# Appendix A. Impurity concentration set by burial and desorption

## A.1 Model and statement of the result

A film grows by the addition of layers of thickness $a$, and its mean surface advances at the constant net rate $G$. A point of the surface is therefore covered by a new layer once in a mean time $\tau=a/G$; each such event is called a *covering*. Molecules that carry one impurity atom each strike the surface with the flux $J$, counted per unit area and unit time. In the model of silicon epitaxy used here, the molecules are residual water and the impurity is oxygen.

Three processes act on the impurity.

1. **Sticking.** An incident molecule leaves its impurity atom adsorbed on the surface with probability $s$.
2. **Desorption.** An adsorbed atom returns to the gas with probability $k_d\,dt$ in a time $dt$, where $k_d>0$. The chemical form in which it leaves is not specified.
3. **Burial.** When the position of an adsorbed atom is covered, the atom is buried with probability $p$, where $0<p\le 1$. With probability $1-p$ it moves to the top of the new layer and remains adsorbed. A buried atom neither moves nor returns to the surface.

The impurity is dilute, in the sense that its atoms act independently of one another and do not change $s$, $k_d$, $p$ or $G$. The concentration $C$ is the mean number of buried atoms per unit volume in the limit of a thick film. The result to be derived is

$$
C=\frac{sJp}{a k_d+pG}. \tag{A1}
$$

The dimensionless group

$$
x=k_d\tau=\frac{a k_d}{G} \tag{A2}
$$

is the mean time per layer divided by the mean lifetime against desorption. Route I obtains (A1) from conservation laws for continuous densities. Route II obtains it by summing the probabilities of the possible histories of one atom. Each route needs a further premise about the coverings, which is stated where it enters.

## A.2 Route I: conservation laws at a moving surface

### The burial flux

Let $n(t)$ be the number of adsorbed impurity atoms per unit area, averaged over the surface. In a time $dt$ the film gains the volume $G\,dt$ per unit area. This volume is laid down in pieces of thickness $a$, so the fraction of the surface that is newly covered is $G\,dt/a$.

The further premise of this route is *uniform sampling*: the area about to be covered carries the same mean impurity density $n$ as the surface as a whole. The coverings in $dt$ then meet $nG\,dt/a$ atoms per unit area and bury the fraction $p$ of them. The burial flux is

$$
B=\frac{pG}{a}\,n. \tag{A3}
$$

Burial thus acts on the adsorbed population as a first-order loss with the rate constant $pG/a$.

### The surface balance

The adsorbed population gains $sJ$ by sticking, loses $k_dn$ by desorption and loses $B$ by burial:

$$
\frac{dn}{dt}=sJ-k_dn-\frac{pG}{a}\,n=sJ-Kn,
\qquad K=k_d+\frac{pG}{a}. \tag{A4}
$$

Multiplication by $e^{Kt}$ turns this into $d(ne^{Kt})/dt=sJe^{Kt}$. Integration from the initial value $n(0)=n_0$ gives

$$
n(t)=n_\infty+(n_0-n_\infty)\,e^{-Kt},
\qquad n_\infty=\frac{sJ}{K}=\frac{a\,sJ}{a k_d+pG}. \tag{A5}
$$

Since $K>0$, every initial density relaxes to the same steady value $n_\infty$, with the time constant $1/K$.

### The concentration left in the solid

Let $z$ be the height in a frame fixed to the crystal, measured from the initial surface, so that the mean surface lies at $z=Gt$. The solid is treated as a continuum, and an atom buried at time $t$ is assigned to the height $Gt$. Buried atoms do not move, so the concentration $c(z)$ below the surface does not depend on time. The total number of impurity atoms per unit area, adsorbed and buried, is

$$
N(t)=n(t)+\int_0^{Gt}c(z)\,dz. \tag{A6}
$$

Burial transfers atoms from the first term to the second and leaves the sum unchanged. The sum changes by exchange with the gas, so that $dN/dt=sJ-k_dn$. Differentiating (A6) by the Leibniz rule gives

$$
\frac{dn}{dt}+G\,c(Gt)=sJ-k_dn. \tag{A7}
$$

Subtraction of (A4) leaves $G\,c(Gt)=pGn/a$, or

$$
c(z)=\frac{p}{a}\,n\!\left(\frac{z}{G}\right). \tag{A8}
$$

The depth profile is therefore a record of the adsorbed density at the time when each height was grown. Inserting (A5) gives

$$
c(z)=\frac{p\,n_\infty}{a}+\frac{p}{a}\,(n_0-n_\infty)\,e^{-z/\lambda},
\qquad \lambda=\frac{G}{K}=\frac{aG}{a k_d+pG}. \tag{A9}
$$

The average over a film of thickness $H$ is

$$
\frac{1}{H}\int_0^H c\,dz=\frac{p\,n_\infty}{a}
+\frac{p}{a}\,(n_0-n_\infty)\,\frac{\lambda}{H}\left(1-e^{-H/\lambda}\right). \tag{A10}
$$

The second term vanishes as $H/\lambda\to\infty$. The thick-film concentration is therefore

$$
C=\frac{p\,n_\infty}{a}=\frac{sJp}{a k_d+pG},
$$

which is (A1).

## A.3 Route II: the histories of a single atom

### Survival between coverings

This route follows one atom from the moment at which it sticks, and it uses neither a surface density nor a rate equation. The coverings at the position of the atom are taken to form a stationary renewal process. That is, the intervals between them are positive, independent random times with a common probability density $w(t)$, whose mean is $\tau=a/G$. The arrival of the atom, its desorption and the outcome of each covering are taken to be independent of this sequence and of one another.

With the constant desorption probability $k_d$ per unit time, the chance of not desorbing during a time $t$ is $e^{-k_dt}$. The probability of surviving one whole interval between coverings is the average of this factor,

$$
\phi=\int_0^\infty w(t)\,e^{-k_dt}\,dt, \tag{A11}
$$

which is the Laplace transform of $w$ at $k_d$ and satisfies $0<\phi<1$.

The atom arrives partway through an interval, so its first wait has a distribution of its own. The chance that an arrival falls in an interval of length $t'$ is proportional to that length, and the normalised density of such intervals is $t'w(t')/\tau$. Within the interval the arrival time is uniform, so the remaining wait $t$ has the density $1/t'$ for $0<t<t'$. Combining the two factors gives the density of the first wait,

$$
w_1(t)=\frac{1}{\tau}\int_t^\infty w(t')\,dt'. \tag{A12}
$$

The probability $\phi_1$ of surviving until the first covering follows by exchanging the order of integration:

$$
\phi_1=\int_0^\infty w_1(t)\,e^{-k_dt}\,dt
=\frac{1}{\tau}\int_0^\infty w(t')\,\frac{1-e^{-k_dt'}}{k_d}\,dt'
=\frac{1-\phi}{x}. \tag{A13}
$$

### The sum over histories

To be buried at the $j$th covering, the atom must first survive the initial wait. It must then, $j-1$ times over, escape burial and survive the following whole interval. Finally it must be buried. These events are independent, so the probability of the history is

$$
P_j=\phi_1\,\big[(1-p)\phi\big]^{\,j-1}\,p,\qquad j=1,2,\dots \tag{A14}
$$

Different values of $j$ exclude one another. The total probability of burial is a geometric series whose ratio $(1-p)\phi$ is less than one:

$$
f=\sum_{j=1}^\infty P_j=\frac{p\,\phi_1}{1-(1-p)\phi}. \tag{A15}
$$

The atom can instead desorb during the first wait, or during the interval that follows any covering it has escaped. The sum over these histories is

$$
f_d=(1-\phi_1)+\frac{\phi_1(1-p)(1-\phi)}{1-(1-p)\phi}. \tag{A16}
$$

Because $p+(1-p)(1-\phi)=1-(1-p)\phi$, the two totals obey $f+f_d=1$. The atom thus leaves the surface by one of the two exits with probability one.

Define $y=1/\phi-1$, so that $1-\phi=y/(1+y)$ and $1-(1-p)\phi=(y+p)/(1+y)$. With (A13), the burial probability becomes

$$
f=\frac{p\,y}{x\,(y+p)}. \tag{A17}
$$

### From probability to concentration

Let an area $A$ start clean and grow for a time $t$. On average $sJAt$ atoms stick, and $fsJAt$ of them are buried sooner or later. Some of these are still adsorbed at time $t$. An atom that stuck a time $u$ earlier is still adsorbed with probability at most $e^{-k_du}$, so the mean number still adsorbed is at most $sJA\int_0^\infty e^{-k_du}\,du=sJA/k_d$. The mean number $N_b$ already buried therefore satisfies

$$
fsJAt-\frac{sJA}{k_d}\le N_b\le fsJAt. \tag{A18}
$$

Divide by the mean volume grown, $AGt$, and let $t\to\infty$. Both bounds tend to $fsJ/G$. With (A17) and $Gx=ak_d$, the concentration for the interval density $w$ is

$$
C_w=\frac{sJ}{G}\,f=\frac{sJp}{a k_d}\,\frac{y}{y+p}. \tag{A19}
$$

### Coverings without memory

The further premise of this route is that the coverings are *memoryless*: a covering occurs in a time $dt$ with probability $dt/\tau$, whatever the time since the last one. The chance of no covering during a time $t$ is then $e^{-t/\tau}$, and $w(t)=e^{-t/\tau}/\tau$. Equations (A11) and (A13) give

$$
\phi=\phi_1=\frac{1}{1+x},\qquad y=x. \tag{A20}
$$

The histories have the probabilities $P_j=p(1-p)^{j-1}/(1+x)^j$, and their sum is

$$
f=\frac{p}{p+x}=\frac{pG}{a k_d+pG}. \tag{A21}
$$

Multiplication by $sJ/G$ gives

$$
C=\frac{sJp}{a k_d+pG},
$$

which is again (A1).

## A.4 What each route assumes

### Premises common to both

- **Steady conditions.** The quantities $J$, $G$, $a$, $s$, $k_d$ and $p$ are constant in time and uniform over the surface, and $J$ is the flux at the surface itself.
- **Dilution.** Adsorbed atoms do not block sticking, react with one another or alter growth. This makes (A4) linear in Route I and allows atoms to be followed one at a time in Route II.
- **One adsorbed state.** A single first-order constant describes desorption and a single probability describes burial, whatever the earlier history of the atom.
- **Permanent burial.** There is no diffusion in the solid and no return to the surface. This makes $c(z)$ independent of time in Route I and ends each history in Route II.
- **A thick film.** Route I takes $H/\lambda\to\infty$ in (A10), and Route II takes $t\to\infty$ in (A18).

### Premises of Route I

Route I assumes uniform sampling, which enters through the burial flux (A3). It also treats the solid as a continuum and places each buried atom at the mean height of the surface, and the profile (A9) rests on that premise. It specifies no distribution for the intervals between coverings. Besides the steady concentration it yields the relaxation time $1/K$ and the length $\lambda$ over which the initial condition is lost.

### Premises of Route II

Route II assumes that the coverings form a stationary renewal process, independent of arrival, desorption and the outcome of each covering. These premises give (A19) for any interval density of mean $a/G$. The memoryless premise enters at the last step and reduces (A19) to (A1). The route assumes neither uniform sampling nor a continuous depth profile.

### Relation between the two further premises

Uniform sampling can be tested within the renewal model. Let $\bar n$ be the mean adsorbed density, and let $n_c$ be the mean density on the area about to be covered. The desorption flux is $k_d\bar n=(1-f)sJ$, and the burial flux is $pGn_c/a=fsJ$. Inserting (A17) gives

$$
n_c-\bar n=\frac{sJ}{k_d}\,\frac{p\,(y-x)}{x\,(y+p)}. \tag{A22}
$$

Uniform sampling is therefore equivalent to $y=x$, that is, to $\phi=1/(1+k_d\tau)$. If this is to hold for every $k_d$ with one and the same $w$, the uniqueness theorem for Laplace transforms requires $w(t)=e^{-t/\tau}/\tau$. Among renewal processes, uniform sampling at every $k_d$ and memoryless covering are thus the same condition.

The two routes also agree on the time scale. For memoryless coverings, the number that occur in a time $t$ has a Poisson distribution with mean $t/\tau$. The probability that an atom is still adsorbed a time $t$ after sticking is then

$$
e^{-k_dt}\sum_{j=0}^\infty e^{-t/\tau}\,\frac{(t/\tau)^j}{j!}\,(1-p)^j
=e^{-(k_d+p/\tau)t}=e^{-Kt}, \tag{A23}
$$

which is the relaxation factor in (A5).

### Limits that need neither further premise

Hold $w$ and $p$ fixed and vary $k_d$. As $k_d\to0$, dominated convergence in (A11) and (A13) gives $\phi\to1$ and $\phi_1\to1$, so that $y\to0$ and $y/x=\phi_1/\phi\to1$. As $k_d\to\infty$, it gives $\phi\to0$ and hence $y\to\infty$. Equation (A19) then has the asymptotic forms

$$
C_w\simeq\frac{sJ}{G}\quad(x\to0),
\qquad
C_w\simeq\frac{sJp}{a k_d}\quad(x\to\infty). \tag{A24}
$$

In the first limit every atom that sticks is buried, and the concentration is inversely proportional to the growth rate. In the second, sticking and desorption fix the adsorbed density at $sJ/k_d$, and each layer takes the fraction $p$ of it, whatever the growth rate. Both forms are independent of the shape of $w$ and coincide with the limits of (A1).

### Strictly periodic coverings

If every interval equals $\tau$, then $w$ is a delta function, $\phi=e^{-x}$ and $y=e^x-1$. Since $y>x$, (A22) shows that the area about to be covered carries more impurity than the average. Equation (A19) becomes

$$
C_{\mathrm{per}}=\frac{sJp}{a k_d}\,\frac{e^x-1}{e^x-1+p}. \tag{A25}
$$

Its relative excess over the value $C$ of (A1) is

$$
\delta=\frac{C_{\mathrm{per}}}{C}-1=\frac{p\,(e^x-1-x)}{x\,(e^x-1+p)}>0. \tag{A26}
$$

Dropping $p$ from the denominator gives $\delta<p\,[1/x-1/(e^x-1)]$. The bracket equals $\tfrac12-\tfrac12[\coth(x/2)-2/x]$, and $\coth u>1/u$ for $u>0$, so $\delta<p/2$.

At fixed $x$ the excess increases with $p$, and it is therefore bounded by its value at $p=1$:

$$
\delta\le\frac{1-(1+x)e^{-x}}{x}=\frac1x\int_0^x u\,e^{-u}\,du<\frac{x}{2}. \tag{A27}
$$

The derivative of this bounding function is $[(1+x+x^2)e^{-x}-1]/x^2$. The product $(1+x+x^2)e^{-x}$ starts at one, rises until $x=1$ and then falls to zero, so the derivative changes sign once. The maximum lies at the positive root of $e^x=1+x+x^2$, which is $x$ = 1.79, and there the bound equals 0.298.

For any interval density of mean $\tau$, Jensen's inequality gives $\phi\ge e^{-x}$, and hence $y\le e^x-1$. Because (A19) increases with $y$, it follows that $C_w\le C_{\mathrm{per}}$. No renewal process therefore raises the concentration above (A1) by a relative amount greater than the least of $p/2$, $x/2$ and this maximum.

## A.5 Oxygen from residual water in a model of silicon epitaxy

Let water be an ideal gas with a Maxwellian velocity distribution at the substrate temperature $T$, with partial pressure $P$ at the surface and molecular mass $m$. The Hertz–Knudsen formula gives its flux, and the desorption constant of oxygen is assumed to have the Arrhenius form:

$$
J=\frac{P}{\sqrt{2\pi m k_BT}},
\qquad
k_d=\nu\,e^{-E_d/k_BT}. \tag{A28}
$$

Here $k_B$ is the Boltzmann constant, $\nu$ the prefactor and $E_d$ the activation energy. The given conditions are $P$ = 10⁻⁷ Pa, $m$ = 18 amu and $G$ = 0.5 nm/s, with $G$ held at this value at every temperature.

The assumed parameters of the model are $a$ = 0.14 nm, $s$ = 0.1, $p$ = 0.5, $\nu$ = 10¹³ s⁻¹, $E_d$ = 2.5 eV and a surface site density of 7 × 10¹⁴ cm⁻². All are taken to be independent of temperature, and the numbers below are those of this model. The table follows from (A2), (A21), (A1) and (A26).

| $T$ (K) | $k_d$ (s⁻¹) | $x$ | $f$ | $C$ (cm⁻³) | $C_{\mathrm{per}}/C$ |
|---|---|---|---|---|---|
| 900 | 0.100 | 0.0280 | 0.947 | 3.92 × 10¹⁷ | 1.01 |
| 1000 | 2.52 | 0.704 | 0.415 | 1.63 × 10¹⁷ | 1.15 |
| 1100 | 35.2 | 9.84 | 0.0483 | 1.81 × 10¹⁶ | 1.05 |
| 1200 | 317 | 88.6 | 0.00561 | 2.01 × 10¹⁵ | 1.01 |

At 900 K the steady density (A5) occupies a fraction 1.57 × 10⁻⁵ of the surface sites, consistent with the premise that sticking is not blocked. This fraction decreases on heating, because $J$ falls and $k_d$ rises.

Burial and desorption are equally probable when $ak_d=pG$. By (A28) this occurs at the temperature

$$
T^*=\frac{E_d}{k_B\ln(\nu a/pG)}, \tag{A29}
$$

which is 988 K in the model. Burial is the more probable exit below $T^*$, and desorption above it.

The plot below shows the concentration (A1) against temperature at $P$ = 10⁻⁷ Pa, $G$ = 0.5 nm/s and $p$ = 0.5, together with the periodic result (A25) and the two asymptotic forms (A24). The asymptotes cross at $T^*$, where $C$ is half of either; $C$ approaches the nearly constant $sJ/G$ on cooling and follows the steeply falling $sJp/(ak_d)$ on heating. Periodic coverings give a slightly higher concentration, mainly near the crossover, where $C_{\mathrm{per}}/C$ is 1.15 at 1000 K.

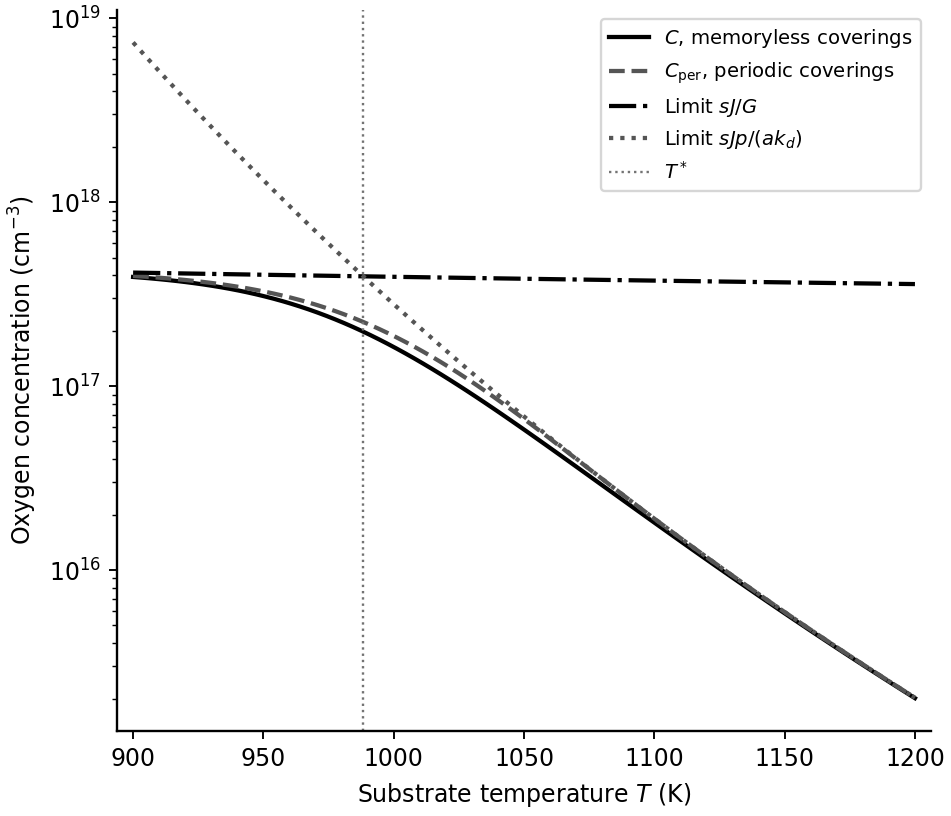

At fixed $J$, logarithmic differentiation of (A1) gives

$$
\frac{\partial\ln C}{\partial\ln G}=-f,
\qquad
\frac{\partial\ln C}{\partial\ln k_d}=-(1-f). \tag{A30}
$$

Doubling the growth rate multiplies $C$ by $1/(1+f)$, with $f$ taken at the original rate. This factor is 0.514 at 900 K and 0.994 at 1200 K.

Since $C$ is proportional to $P$, the oxygen concentration stays at or below a target $C_t$ when

$$
P\le\frac{C_t\,(a k_d+pG)}{s\,p}\,\sqrt{2\pi m k_BT}. \tag{A31}
$$

For a given target of 10¹⁶ cm⁻³, the largest water pressure that the model allows is 2.55 × 10⁻⁹ Pa at 900 K and 4.97 × 10⁻⁷ Pa at 1200 K.